# Kitaev model in a magnetic field: Majorana gap, Chern number and half-quantised thermal Hall effect

## Model and result

Spins 1/2, described by Pauli matrices $\sigma_j^\alpha$, occupy the sites of an infinite honeycomb lattice in the $XY$ plane. Capital letters denote directions in space and small letters denote spin components. The bonds have length $\ell$, carry the labels $\alpha=x,y,z$, and lead from sublattice A to sublattice B along

$$\boldsymbol\delta_x=\ell\left(-\tfrac12,\tfrac{\sqrt3}{2}\right),\qquad \boldsymbol\delta_y=\ell\left(-\tfrac12,-\tfrac{\sqrt3}{2}\right),\qquad \boldsymbol\delta_z=\ell\,(1,0).$$

Seen from $+Z$, the labels $x,y,z$ follow one another counterclockwise. With a coupling $J>0$ and a Zeeman energy $\mathbf h$ of magnitude $h$, the Hamiltonian is

$$H=H_0+V,\qquad H_0=-J\sum_{\langle jk\rangle_\alpha}\sigma_j^\alpha\sigma_k^\alpha,\qquad V=-\sum_j\mathbf h\cdot\boldsymbol\sigma_j. \tag{1}$$

Three premises are used.

- **P1.** The field is treated to third order in $h/\Delta$. Every intermediate state with two neighbouring fluxes (defined in Problem 1) is given the same excitation energy $\Delta$, a parameter of the model of order $J$.
- **P2.** Of the resulting Hamiltonian, the part quadratic in Majorana fermions is kept.
- **P3.** Heat is carried by the spin system, in the limit where $k_BT$ is small against both $\Delta$ and the fermion gap. The two edges of a wide strip are each in equilibrium at their own temperature.

**Result.** The field generates a three-spin interaction of strength

$$\kappa=\frac{6\,h_xh_yh_z}{\Delta^2}, \tag{2}$$

which is of order $h_xh_yh_z/J^2$ and acts as a second-neighbour hopping of Majorana fermions. For $\kappa\neq0$ the least energy $E_g$ of one fermion, the Chern number $\nu$ and the thermal Hall conductance $\kappa_{XY}$ of one layer are

$$E_g=6\sqrt3\,|\kappa|,\qquad \nu=\operatorname{sgn}\kappa,\qquad \frac{\kappa_{XY}}{T}=\nu\,\frac{\pi k_B^2}{12\hbar}. \tag{3}$$

For a field along the spin direction $(1,-1,0)$, the $b$ axis, both the gap and $\kappa_{XY}$ vanish. The Chern number changes sign when the field turns through this direction in the plane of the layer.

## Problem 1. Majorana fermions and fluxes

*Show that $H_0$ describes free Majorana fermions in a background of conserved fluxes, and that $\sigma_j^\alpha$ reverses the fluxes of the two hexagons that share the $\alpha$ bond at site $j$.*

**Solution.** Place four Majorana operators $b_j^x,b_j^y,b_j^z,c_j$ on each site. They are Hermitian, each squares to one, and different ones anticommute. Put $\sigma_j^\alpha=ib_j^\alpha c_j$. Then $\sigma_j^x\sigma_j^y\sigma_j^z=iD_j$ with $D_j=b_j^xb_j^yb_j^zc_j$, so the spin algebra holds in the physical subspace $D_j=1$. On an $\alpha$ bond,

$$\sigma_j^\alpha\sigma_k^\alpha=-i\,u_{jk}\,c_jc_k,\qquad u_{jk}=ib_j^\alpha b_k^\alpha=-u_{kj}. \tag{4}$$

Each $b_j^\alpha$ belongs to a single bond. The $u_{jk}$ therefore commute with one another and with $H_0$, and their eigenvalues are $\pm1$. For fixed values, $H_0=iJ\sum u_{jk}c_jc_k$ is quadratic in the $c_j$.

Let $W_p$ be the product of the six bond operators (4), taken in order around hexagon $p$. The $c$ operators cancel in pairs, and the prefactor is $(-i)^6=-1$. Turning three of the $u_{jk}$ so that all six run from A to B gives another factor $-1$. Hence $W_p=\prod u_{jk}$ with $j\in\mathrm A$ and $k\in\mathrm B$. It is conserved, and a hexagon with $W_p=-1$ is said to carry a flux.

For this reflection-symmetric bipartite lattice with equal couplings, Lieb's flux theorem places the ground state in the sector with all $W_p=+1$. The operator $D_j$ reverses the three $u_{jk}$ at site $j$ without changing any spin operator. This gauge freedom allows the choice $u_{jk}=+1$ from A to B throughout the flux-free sector.

Finally, $\sigma_j^\alpha$ contains $b_j^\alpha$ once. It anticommutes with the $u_{jk}$ of the $\alpha$ bond at $j$ and commutes with all others, so it reverses $W_p$ on the two hexagons that share this bond.

## Problem 2. The three-spin term

*Let $j_\alpha$ be the neighbour of $j$ along its $\alpha$ bond. Show that under P1 the effective Hamiltonian of the flux-free sector is, up to a constant,*

$$H_{\rm eff}=-\sum_{\langle jk\rangle_\alpha}J_\alpha\sigma_j^\alpha\sigma_k^\alpha-\kappa\sum_j\sum_{(\alpha\beta\gamma)}\sigma_{j_\alpha}^\alpha\sigma_j^\gamma\sigma_{j_\beta}^\beta-\kappa\sum_j\sigma_{j_x}^x\sigma_{j_y}^y\sigma_{j_z}^z, \tag{5}$$

*where $(\alpha\beta\gamma)$ runs over the three cyclic permutations of $(xyz)$, $J_\alpha=J+2h_\alpha^2/\Delta$, and $\kappa$ is given by (2).*

**Solution.** Group the Zeeman terms by the bond that they reverse. An $\alpha$ bond $\langle jk\rangle$ contributes $-h_\alpha O_\alpha$ to $V$, with $O_\alpha=\sigma_j^\alpha+\sigma_k^\alpha$. Let $P$ project on the flux-free sector. One reversal creates two neighbouring fluxes, so $PVP=0$. With each energy denominator equal to $-\Delta$, the next two orders are

$$H^{(2)}=-\frac{PV^2P}{\Delta},\qquad H^{(3)}=\frac{PV^3P}{\Delta^2}.$$

Represent each reversal by a step between the centres of the two hexagons involved. These centres form a triangular lattice, and the fluxes are restored when the steps form a closed path.

A closed path of two steps crosses one bond twice. Since $O_\alpha^2=2+2\sigma_j^\alpha\sigma_k^\alpha$, it adds a constant and raises the coupling of that bond by $2h_\alpha^2/\Delta$.

A closed path of three steps is an elementary triangle, which crosses the three bonds meeting at one site $j$. Both intermediate states then contain two neighbouring fluxes, as P1 requires. The contribution of site $j$ is

$$-\frac{h_xh_yh_z}{\Delta^2}\sum_{6\ \rm orders}O_xO_yO_z,\qquad O_\alpha=\sigma_j^\alpha+\sigma_{j_\alpha}^\alpha.$$

Expanding the product gives eight terms. Four of them have two or three factors on site $j$. These factors anticommute, so the sum over orders cancels. The other four have their factors on three different sites, and each is multiplied by 6. Three of these contain the central spin and form the second sum in (5). The fourth contains the three neighbours and forms the last sum. The common coefficient is $-6h_xh_yh_z/\Delta^2=-\kappa$.

## Problem 3. Second-neighbour hopping and the spectrum

*Take $J_\alpha=J$; unequal couplings are restored in Problem 5. Define $\mathbf t_1=\boldsymbol\delta_x-\boldsymbol\delta_y$, $\mathbf t_2=\boldsymbol\delta_y-\boldsymbol\delta_z$, $\mathbf t_3=\boldsymbol\delta_z-\boldsymbol\delta_x$ and*

$$f(\mathbf k)=\sum_\alpha e^{i\mathbf k\cdot\boldsymbol\delta_\alpha},\qquad s(\mathbf k)=\sum_{n=1}^3\sin(\mathbf k\cdot\mathbf t_n).$$

*Show that under P2 the fermion energies are*

$$\varepsilon(\mathbf k)=\sqrt{4J^2|f|^2+16\kappa^2s^2}. \tag{6}$$

**Solution.** For cyclic $(\alpha\beta\gamma)$, the product of two adjacent bond operators is

$$\left(\sigma_{j_\alpha}^\alpha\sigma_j^\alpha\right)\left(\sigma_j^\beta\sigma_{j_\beta}^\beta\right)=i\,\sigma_{j_\alpha}^\alpha\sigma_j^\gamma\sigma_{j_\beta}^\beta.$$

By (4) the left side equals $-u_{j_\alpha j}u_{jj_\beta}c_{j_\alpha}c_{j_\beta}$. One of the two bonds is traversed from B to A, so the product of the two $u$ is $-1$. Therefore

$$-\kappa\,\sigma_{j_\alpha}^\alpha\sigma_j^\gamma\sigma_{j_\beta}^\beta=i\kappa\,c_{j_\alpha}c_{j_\beta}.$$

This is a hopping between second neighbours. The vector from $j_\alpha$ to $j_\beta$ is $\boldsymbol\delta_\alpha-\boldsymbol\delta_\beta$ when both lie on A, and its negative when both lie on B. The last term of (5) is proportional to the product of all three bond operators at $j$, hence to $c_jc_{j_x}c_{j_y}c_{j_z}$. It is quartic and is dropped by P2. What remains is

$$H_M=iJ\sum_{\mathbf r\in\mathrm A}\sum_\alpha c_{\mathbf r}c_{\mathbf r+\boldsymbol\delta_\alpha}+i\kappa\sum_n\Big(\sum_{\mathbf r\in\mathrm A}-\sum_{\mathbf r\in\mathrm B}\Big)c_{\mathbf r}c_{\mathbf r+\mathbf t_n}.$$

Write this as $H_M=\frac i4\sum_{jk}A_{jk}c_jc_k$ with a real antisymmetric matrix $A$, whose nonzero entries are $\pm2J$ and $\pm2\kappa$. The Heisenberg equation is $i\hbar\,\dot c_j=\sum_k iA_{jk}c_k$, so $iA$ is the one-particle Hamiltonian. For plane waves $e^{i\mathbf k\cdot\mathbf r}$, with $\mathbf r$ the position of each site, it becomes in the basis (A, B)

$$M(\mathbf k)=\begin{pmatrix}-4\kappa s&2iJf\\-2iJf^*&4\kappa s\end{pmatrix}=\mathbf d\cdot\boldsymbol\tau,\qquad \mathbf d=\left(-2J\operatorname{Im}f,\,-2J\operatorname{Re}f,\,-4\kappa s\right), \tag{7}$$

where $\boldsymbol\tau$ are Pauli matrices in sublattice space. The eigenvalues are $\pm|\mathbf d|$, which proves (6).

Because the $c_j$ are Hermitian, the mode of energy $-\varepsilon$ at $-\mathbf k$ is the adjoint of the mode of energy $+\varepsilon$ at $\mathbf k$. The independent fermions are those of positive energy, and $H_M=\sum_{\mathbf k}\varepsilon(\mathbf k)\left(n_{\mathbf k}-\tfrac12\right)$ with occupations $n_{\mathbf k}=0,1$.

## Problem 4. The Majorana gap

*Show that the spectrum has two Dirac points with masses $\pm m$, where $m=6\sqrt3\,\kappa$, and that the least value of $\varepsilon$ is $|m|$ provided $|m|\le2J$.*

**Solution.** Put $z_\alpha=e^{i\mathbf k\cdot\boldsymbol\delta_\alpha}$. Three numbers of unit modulus add to zero when their phases are spaced by $2\pi/3$. The two possible orderings give the two zeros of $f$ in the Brillouin zone,

$$\mathbf k=\lambda\mathbf K,\qquad \mathbf K=\left(0,\frac{4\pi}{3\sqrt3\,\ell}\right),\qquad \lambda=\pm1.$$

At $\mathbf K$ each $\mathbf k\cdot\mathbf t_n$ equals $-2\pi/3$ modulo $2\pi$, so $s(\lambda\mathbf K)=-\lambda\,3\sqrt3/2$. The gradient of $s$ vanishes there, because the three cosines are equal and $\sum_n\mathbf t_n=0$. For $\mathbf k=\lambda\mathbf K+\mathbf q$, to first order in $\mathbf q$, one has $f=\tfrac32\ell\,(iq_X-\lambda q_Y)$ and

$$\mathbf d=\left(-\hbar vq_X,\ \lambda\hbar vq_Y,\ \lambda m\right),\qquad \hbar v=3J\ell,\qquad m=6\sqrt3\,\kappa. \tag{8}$$

For $\kappa=0$ these are two massless cones. For $\kappa\ne0$ the energy at both points is $|m|$.

To compare with the rest of the zone, note that $z_xz_yz_z=1$. The $z_\alpha$ are thus the roots of $z^3-fz^2+f^*z-1$. Multiplying out gives

$$(z_x-z_y)(z_y-z_z)(z_z-z_x)=2is. \tag{9}$$

The square of (9) is the discriminant of the cubic, so

$$4s^2=27-18|f|^2+8\operatorname{Re}f^3-|f|^4.$$

For $|f|\le1$, both $|f|^3$ and $|f|^4$ are at most $|f|^2$, and hence $4s^2\ge27\left(1-|f|^2\right)$. For $|f|>1$ the same inequality holds because its right side is negative. Inserting it in (6),

$$\varepsilon^2\ge m^2+\left(4J^2-m^2\right)|f|^2.$$

For $|m|\le2J$ the minimum is therefore $E_g=|m|=6\sqrt3\,|\kappa|$, reached at the Dirac points. The two bands $\pm\varepsilon$ of (7) are separated by $2E_g$.

## Problem 5. The Chern number

*Let $\hat{\mathbf d}=\mathbf d/|\mathbf d|$, and let $\Pi=\tfrac12(1-\hat{\mathbf d}\cdot\boldsymbol\tau)$ project on the negative band. With $\partial_X=\partial/\partial k_X$ and $\partial_Y=\partial/\partial k_Y$, define*

$$\nu=\frac1{2\pi i}\int_{\rm BZ}\operatorname{Tr}\big(\Pi\,[\partial_X\Pi,\partial_Y\Pi]\big)\,d^2k=-\frac1{4\pi}\int_{\rm BZ}\hat{\mathbf d}\cdot\big(\partial_X\hat{\mathbf d}\times\partial_Y\hat{\mathbf d}\big)\,d^2k.$$

*Show that $\nu=\operatorname{sgn}\kappa$ for $\kappa\ne0$, and that this remains true for unequal $J_\alpha$ as long as each is smaller than the sum of the other two.*

**Solution.** Let $\vartheta$ and $\chi$ be the polar and azimuthal angles of $\hat{\mathbf d}$. The triple product is

$$\sin\vartheta\,\left(\partial_X\vartheta\,\partial_Y\chi-\partial_Y\vartheta\,\partial_X\chi\right)=\partial_Xw_Y-\partial_Yw_X,\qquad \mathbf w=-\cos\vartheta\,\nabla\chi.$$

A shift by a reciprocal lattice vector leaves $s$ unchanged and multiplies $f$ by a constant phase, so $\mathbf w$ is periodic. It is smooth except at the zeros of $f$, where $\chi$ is undefined.

Remove a small disc around each zero and apply Stokes' theorem. The contributions of the zone boundary cancel by periodicity. Each small circle is traversed clockwise and contributes $2\pi N_\lambda\cos\vartheta$, where $N_\lambda$ is the counterclockwise winding number of $d_1+id_2$. At the zeros $\cos\vartheta=\operatorname{sgn}d_3$, so

$$\nu=-\frac12\sum_{\lambda=\pm1}N_\lambda\operatorname{sgn}d_3(\lambda\mathbf K).$$

By (8), $d_1+id_2=\hbar v(-q_X+i\lambda q_Y)$, which gives $N_\lambda=-\lambda$, while $\operatorname{sgn}d_3=\lambda\operatorname{sgn}\kappa$. Each Dirac point contributes $\tfrac12\operatorname{sgn}\kappa$, and $\nu=\operatorname{sgn}\kappa$.

For unequal couplings, $Jf$ is replaced by $F=\sum_\alpha J_\alpha z_\alpha$. Closing the gap requires $s=0$ and $F=0$ at the same $\mathbf k$. By (9), $s=0$ means that two of the $z_\alpha$ coincide, and $F=0$ then makes one coupling equal to the sum of the other two. Under the stated inequalities the gap stays open, and the integer $\nu$ cannot change.

The corrections $2h_\alpha^2/\Delta$ of Problem 2 displace the Dirac points by an amount of order $h^2$. Since $\kappa$ is already of order $h^3$, the mass remains $6\sqrt3\,\kappa$ to third order in the field.

## Problem 6. The chiral edge mode

*Cut the lattice along the $Y$ direction through a row of $z$ bonds and keep the side of larger $X$. For equal couplings and to first order in $\kappa/J$, show that this zigzag edge carries one chiral Majorana mode with*

$$\varepsilon_e=12\kappa\sin2\eta,\qquad \eta=\tfrac{\sqrt3}{2}k_Y\ell,\qquad \frac\pi3<\eta<\frac{2\pi}3, \tag{10}$$

*and that it runs counterclockwise around the sample for $\kappa>0$.*

**Solution.** The half-plane consists of zigzag chains $n=0,1,2,\dots$, spaced by $3\ell/2$. A $z$ bond joins each A site of chain $n$ to a B site of chain $n+1$, so the outermost sites belong to B. The edge has period $\sqrt3\,\ell$, and $\eta$ is conserved modulo $\pi$. With $\xi=\tfrac32k_X\ell$, the bulk functions are

$$f=e^{2i\xi/3}\left(1+2e^{-i\xi}\cos\eta\right),\qquad s=\sin2\eta-2\cos\xi\,\sin\eta.$$

In $f$, the term 1 is the $z$ bond between chains and the term $2\cos\eta$ comes from the two bonds within a chain. In $s$, the factor $2\cos\xi$ stands for the steps to the two neighbouring chains.

At $\kappa=0$, a zero-energy state with amplitudes $\psi_n$ on B obeys

$$2\cos\eta\;\psi_n+\psi_{n+1}=0.$$

Thus $\psi_n=r^n$ with $r=-2\cos\eta$, which is normalisable in the interval given in (10). Amplitudes on A obey $2\cos\eta\,\psi_n^{\rm A}+\psi_{n-1}^{\rm A}=0$ with $\psi_{-1}^{\rm A}=0$, so they all vanish. There is one edge state for each $\eta$ in the interval.

By (7), the $\kappa$ term acts on B with the diagonal element $4\kappa\sin2\eta$ and the element $-4\kappa\sin\eta$ between neighbouring chains. Since $\sum_n\psi_n\psi_{n+1}=r\sum_n\psi_n^2$, its expectation value is

$$\varepsilon_e=4\kappa\sin2\eta-8\kappa r\sin\eta=12\kappa\sin2\eta.$$

The branch runs from $+m$ at $\eta=\pi/3$ to $-m$ at $\eta=2\pi/3$ and crosses zero once. The mode at $\pi-\eta$ is the adjoint of the mode at $\eta$, so the independent excitations are the half with positive energy. Such a branch is one chiral Majorana mode. Its velocity at the crossing is

$$\frac1\hbar\frac{d\varepsilon_e}{dk_Y}\bigg|_{\eta=\pi/2}=-\frac{12\sqrt3\,\kappa\ell}{\hbar}.$$

For $\kappa>0$ it moves along $-Y$ with the sample on its left, which is counterclockwise seen from $+Z$.

For a gapped quadratic Hamiltonian with short-range hopping, the bulk–boundary correspondence states that the net number of chiral branches is the same on every edge and is fixed by the Chern number. The calculation above settles the sign: the net number of counterclockwise Majorana modes is $\nu$.

## Problem 7. The thermal Hall conductance

*Define the conductance tensor of one layer by $j_i=-\sum_k\kappa_{ik}\,\partial T/\partial r_k$, where $\mathbf j$ is the heat current per unit length and $i,k\in\{X,Y\}$. Derive the last equation of (3) under P3.*

**Solution.** In the limit P3, bulk fermions and fluxes are frozen out, and the heat current flows along the edges. An edge mode with wave number $k$ has the speed $\hbar^{-1}|d\varepsilon/dk|$. Its positive-energy states are occupied according to the Fermi function with zero chemical potential. The speed cancels against the density of states, and the energy current is

$$I(T)=\int_{\varepsilon>0}\frac{dk}{2\pi}\,\frac1\hbar\left|\frac{d\varepsilon}{dk}\right|\frac{\varepsilon}{e^{\varepsilon/k_BT}+1}=\frac{(k_BT)^2}{2\pi\hbar}\int_0^\infty\frac{t\,dt}{e^t+1}.$$

The upper limit $E_g/k_BT$ has been sent to infinity by P3. Expanding the integrand in powers of $e^{-t}$ gives $\sum_{n\ge1}(-1)^{n+1}/n^2=\pi^2/12$, so

$$I(T)=\frac{\pi k_B^2T^2}{24\hbar}.$$

Take a strip along $X$ whose lower edge (smaller $Y$) is at temperature $T_1$ and whose upper edge is at $T_2$. For $\nu=+1$ the lower edge carries its current along $+X$ and the upper edge along $-X$. For $\nu=-1$ both are reversed. With $T=(T_1+T_2)/2$, the net current is

$$I_X=\nu\left[I(T_1)-I(T_2)\right]=-\nu\,\frac{\pi k_B^2T}{12\hbar}\,(T_2-T_1).$$

Integrating the definition of the tensor across the strip gives $I_X=-\kappa_{XY}(T_2-T_1)$, which proves the last equation of (3). The magnitude of $\kappa_{XY}/T$ is 4.73 × 10⁻¹³ W/K² per layer.

A chiral branch of ordinary fermions has independent particle and hole excitations, each of which carries $I(T)$. It therefore contributes $\pi k_B^2/6\hbar$ to $\kappa_{XY}/T$. The Majorana value is half of this quantum.

## Problem 8. A model layer of α-RuCl₃ with the field along b

*Model one layer of α-RuCl₃ by (1), with the assumed parameters $J$ = 2 meV and $\Delta$ = 0.5 meV and an assumed isotropic factor $g$ = 2. Take $\mathbf h=-\tfrac12g\mu_B\mathbf B$. All results below are those of this model. In the spin frame, define the crystal axes*

$$\hat{\mathbf b}=\frac{(1,-1,0)}{\sqrt2},\qquad \hat{\mathbf a}=\frac{(1,1,-2)}{\sqrt6},\qquad \hat{\mathbf c}=\frac{(1,1,1)}{\sqrt3}.$$

*Since $\hat{\mathbf b}\times\hat{\mathbf a}=\hat{\mathbf c}$, they can be identified with $X$, $Y$ and $Z$ in this order, so that the $z$ bonds lie along $b$.*

*(a) Show that the spectrum is gapless for $\mathbf B\parallel\hat{\mathbf b}$.*

*(b) Show that $\kappa_{XY}=0$ for this direction.*

*(c) Find the gap and the Chern number when the field is turned away from $b$.*

*(d) Evaluate the results for $B$ = 2 T and $T$ = 0.05 K.*

**Solution.**

**(a)** Along $b$ one has $h_z=0$ and $h_x^2=h_y^2=h^2/2$. Hence $\kappa=0$, and both three-spin sums in (5) vanish, including the quartic one. The second order leaves $J_z=J$ and gives $J_x=J_y=J'=J+h^2/\Delta$. The energies are $\varepsilon=2|F|$ with

$$F=e^{2i\xi/3}\left(J+2J'e^{-i\xi}\cos\eta\right).$$

Because $J<2J'$, this function has zeros at

$$\xi=0,\qquad \eta=\pm\eta_0,\qquad \eta_0=\arccos\left(-\frac{J}{2J'}\right).$$

Expanding $2|F|$ about them gives two massless cones with the velocities

$$\hbar v_X=3J\ell,\qquad \hbar v_Y=\ell\sqrt{3\left(4J'^2-J^2\right)}.$$

Under P1, a field along $b$ displaces the Dirac points and makes the cones anisotropic, and the gap is zero. The Chern number is then undefined.

**(b)** Rotate lattice and spins together by $\pi$ about a $z$ bond, that is, about $b$. In the plane this maps $(X,Y)$ to $(X,-Y)$ and exchanges the $x$ and $y$ bonds. On the spins it acts as

$$(\sigma^x,\sigma^y,\sigma^z)\to(-\sigma^y,-\sigma^x,-\sigma^z).$$

The bond terms of (1) are permuted among themselves, and the Zeeman term, proportional to $\sigma^x-\sigma^y$, is unchanged. The rotation is thus a symmetry of the full Hamiltonian.

It preserves $j_X$ and reverses $\partial T/\partial Y$. In a state that shares the symmetry, $\kappa_{XY}=-\kappa_{XY}$, so $\kappa_{XY}=0$. This argument does not use P1 to P3, and it holds for such a state at any field strength and temperature.

**(c)** For a field in the plane, write $\mathbf B=B\,(\hat{\mathbf b}\cos\varphi+\hat{\mathbf a}\sin\varphi)$. Then

$$\mathbf h=-h\left(\frac{\cos\varphi}{\sqrt2}+\frac{\sin\varphi}{\sqrt6},\ -\frac{\cos\varphi}{\sqrt2}+\frac{\sin\varphi}{\sqrt6},\ -\frac{2\sin\varphi}{\sqrt6}\right).$$

With $3\sin\varphi\cos^2\varphi-\sin^3\varphi=\sin3\varphi$, the product of the components is $h_xh_yh_z=-h^3\sin3\varphi/(3\sqrt6)$. Equations (2), (3) and (8) give

$$m=-m_0\sin3\varphi,\qquad m_0=\frac{6\sqrt2\,h^3}{\Delta^2},\qquad \nu=-\operatorname{sgn}(\sin3\varphi). \tag{11}$$

The gap closes at the six angles $\varphi=n\pi/3$, where the field is parallel or antiparallel to a bond. The Chern number changes sign at each of them. Midway between them, for example along $a$, the gap has its largest in-plane value $m_0$.

Now add a small tilt $\theta$ towards $\hat{\mathbf c}$. Near $b$, to lowest order in the two angles, $h_xh_y=-h^2/2$ and $h_z=-h\,(\theta-\sqrt2\,\varphi)/\sqrt3$, so

$$m=\frac{18h^3}{\Delta^2}\left(\theta-\sqrt2\,\varphi\right).$$

The gap opens linearly in the misalignment, except along the line $\theta=\sqrt2\,\varphi$, on which $h_z$ stays zero.

**(d)** The Zeeman energy is $h$ = 0.116 meV, so the expansion parameter of P1 is $h/\Delta$ = 0.232. The correction to any coupling is at most $2h^2/\Delta$ = 0.0536 meV. This is less than $J$, so the inequalities of Problem 5 hold for every field direction.

Along $b$, the coupling is $J'$ = 2.027 meV. The Dirac points lie at 0.9964 times their zero-field wave vector, and the velocity ratio is $v_Y/v_X$ = 1.018.

Equation (11) gives $m_0$ = 0.0527 meV, or $m_0/k_B$ = 0.611 K. This is below $2J$, as Problem 4 requires. At the given temperature $k_BT$ is less than a tenth of $m_0$ and less than a hundredth of $\Delta$. In the table, the gapped rows give the limiting value (3), and the row for $b$ follows from parts (a) and (b).

| Field angle $\varphi$ | $m$ (meV) | $\nu$ | $\kappa_{XY}$ per layer (W/K) |
|---|---|---|---|
| $-\pi/6$ | 0.0527 | $+1$ | 2.37 × 10⁻¹⁴ |
| $0$ ($b$ axis) | $0$ | undefined | $0$ |
| $\pi/6$ | −0.0527 | $-1$ | −2.37 × 10⁻¹⁴ |
| $\pi/2$ ($a$ axis) | 0.0527 | $+1$ | 2.37 × 10⁻¹⁴ |

Near $b$, the in-plane gap is smaller than $k_BT$ for $|\varphi|<\varphi_T$, where

$$\varphi_T=\frac13\arcsin\frac{k_BT}{m_0}.$$

Here $\varphi_T$ is 1.6 degrees, and P3 is not met inside this window. The window shrinks to zero as $T\to0$. In that limit, as the field turns through the $b$ axis towards $a$, the ratio $\kappa_{XY}/T$ of the model layer steps from $+\pi k_B^2/12\hbar$ to $-\pi k_B^2/12\hbar$, and it is zero on the axis itself, where the Majorana gap vanishes.

The mass $m$ passes linearly through zero at the $b$ axis, $\varphi=0$, and again at the next bond direction, $\varphi$ = 60 degrees, so that at both angles the gap $E_g=|m|$ closes and $\nu=\operatorname{sgn}m$ reverses. The curve is (11) for $B$ = 2 T and $\Delta$ = 0.5 meV, and it ends at the $a$ axis with the largest in-plane value $m_0$ = 0.0527 meV. The horizontal lines mark $\pm k_BT$ at $T$ = 0.05 K; the curve lies between them only within 1.6 degrees of each zero.

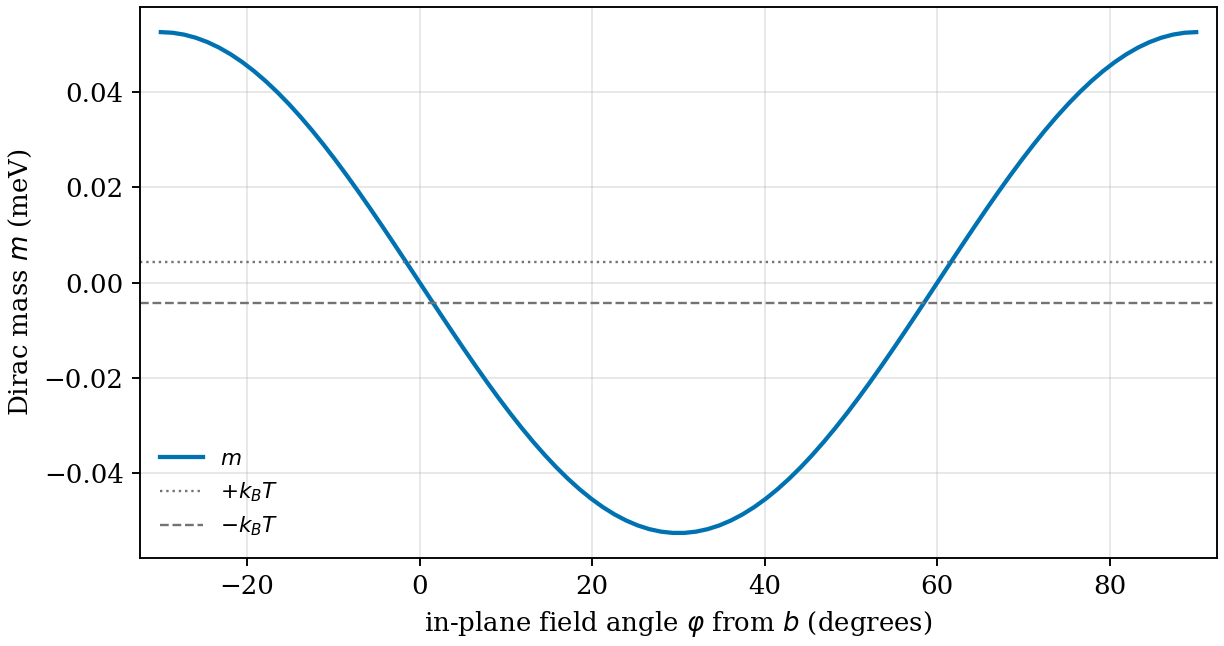

